The **regularized inverse cube** gives a finite meaning to the expectation value of $1/r^3$ when a density $f(r)$ is nonzero at the origin. It is needed, for instance, in quantum electrodynamic corrections to the energy levels of helium, where $r$ is the distance $r_{12}$ between the electrons.

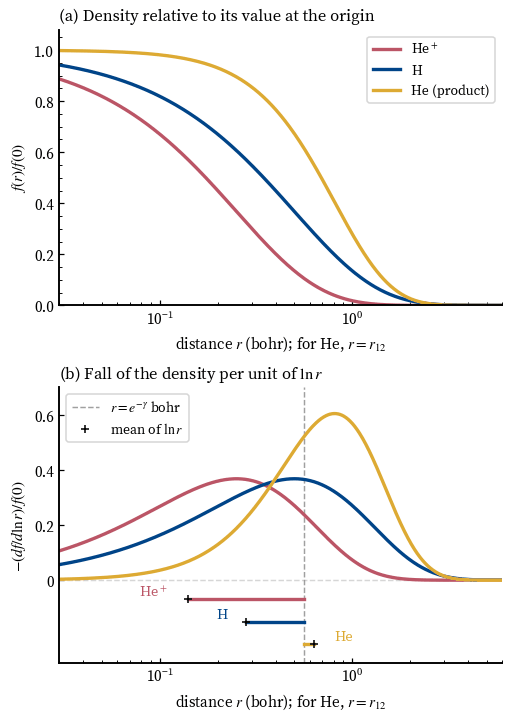

**The divergence.** Since $d^3r/r^3$ integrates over angles to $4\pi\,d\ln r$, the ordinary expectation value is $4\pi f(0)$ times the area under a curve in panel (a), measured in $\ln r$. Towards the left each curve levels off at 1 and the logarithmic axis never ends, so the area is infinite.

**An equivalent step.** Panel (b) shows where each density falls. The area under each curve is 1, so the curve acts as a weight, and the black cross marks its mean of $\ln r$, at a radius $r_m$. A density that stayed at $f(0)$ up to $r_m$ and then dropped to zero would have the same area in (a) beyond any sufficiently small cutoff $a$, namely $\ln(r_m/a)$. All that distinguishes one density's shape from another's is now in $r_m$.

**The finite part.** Replacing the cutoff by a fixed reference radius $r_0$ defines the regularized value:

$$\langle P\rangle = 4\pi f(0)\,\ln\frac{r_m}{r_0}.$$

The usual choice, the dashed line, is $r_0=e^{-\gamma}$ bohr, with $\gamma$ the Euler constant; it makes the value for $e^{-r}$ vanish. The logarithm is the signed length of the coloured bar. The side of the line on which a cross lies thus gives the sign, and a positive density can have a negative $\langle P\rangle$.

**Scaling.** The exact ground-state density of He⁺ is that of H compressed by a factor of 2, which shifts the whole curve in (b) to the left without changing its shape. Compression also raises $f(0)$ by $2^3=8$, the factor expected of an inverse cube. The bar changes too: multiplying 8 by the ratio of the red to the blue bar length gives 16, the actual ratio of the two regularized values.

**The convention.** That 16 depends on $r_0$. If the dashed line is moved to the blue cross, the value for H becomes zero, while that for He⁺ stays negative. Only the distances between crosses are independent of the choice. Moving the line changes $\langle P\rangle$ by an amount proportional to $f(0)$, as adding a delta function would, and a physical energy must contain a delta-function term that compensates.

**Electron correlation.** The yellow curves come from a variational product of two identical exponentials, which ignores how the electrons avoid each other. In the true ground state the density first rises with $r_{12}$, so its curve in (b) would start below zero. Correlated wave functions raise $\langle P\rangle$ from 0.28 to about 0.99 bohr⁻³, although they lower $f(0)$: the yellow bar must lengthen by a larger factor than $\langle P\rangle$ grows.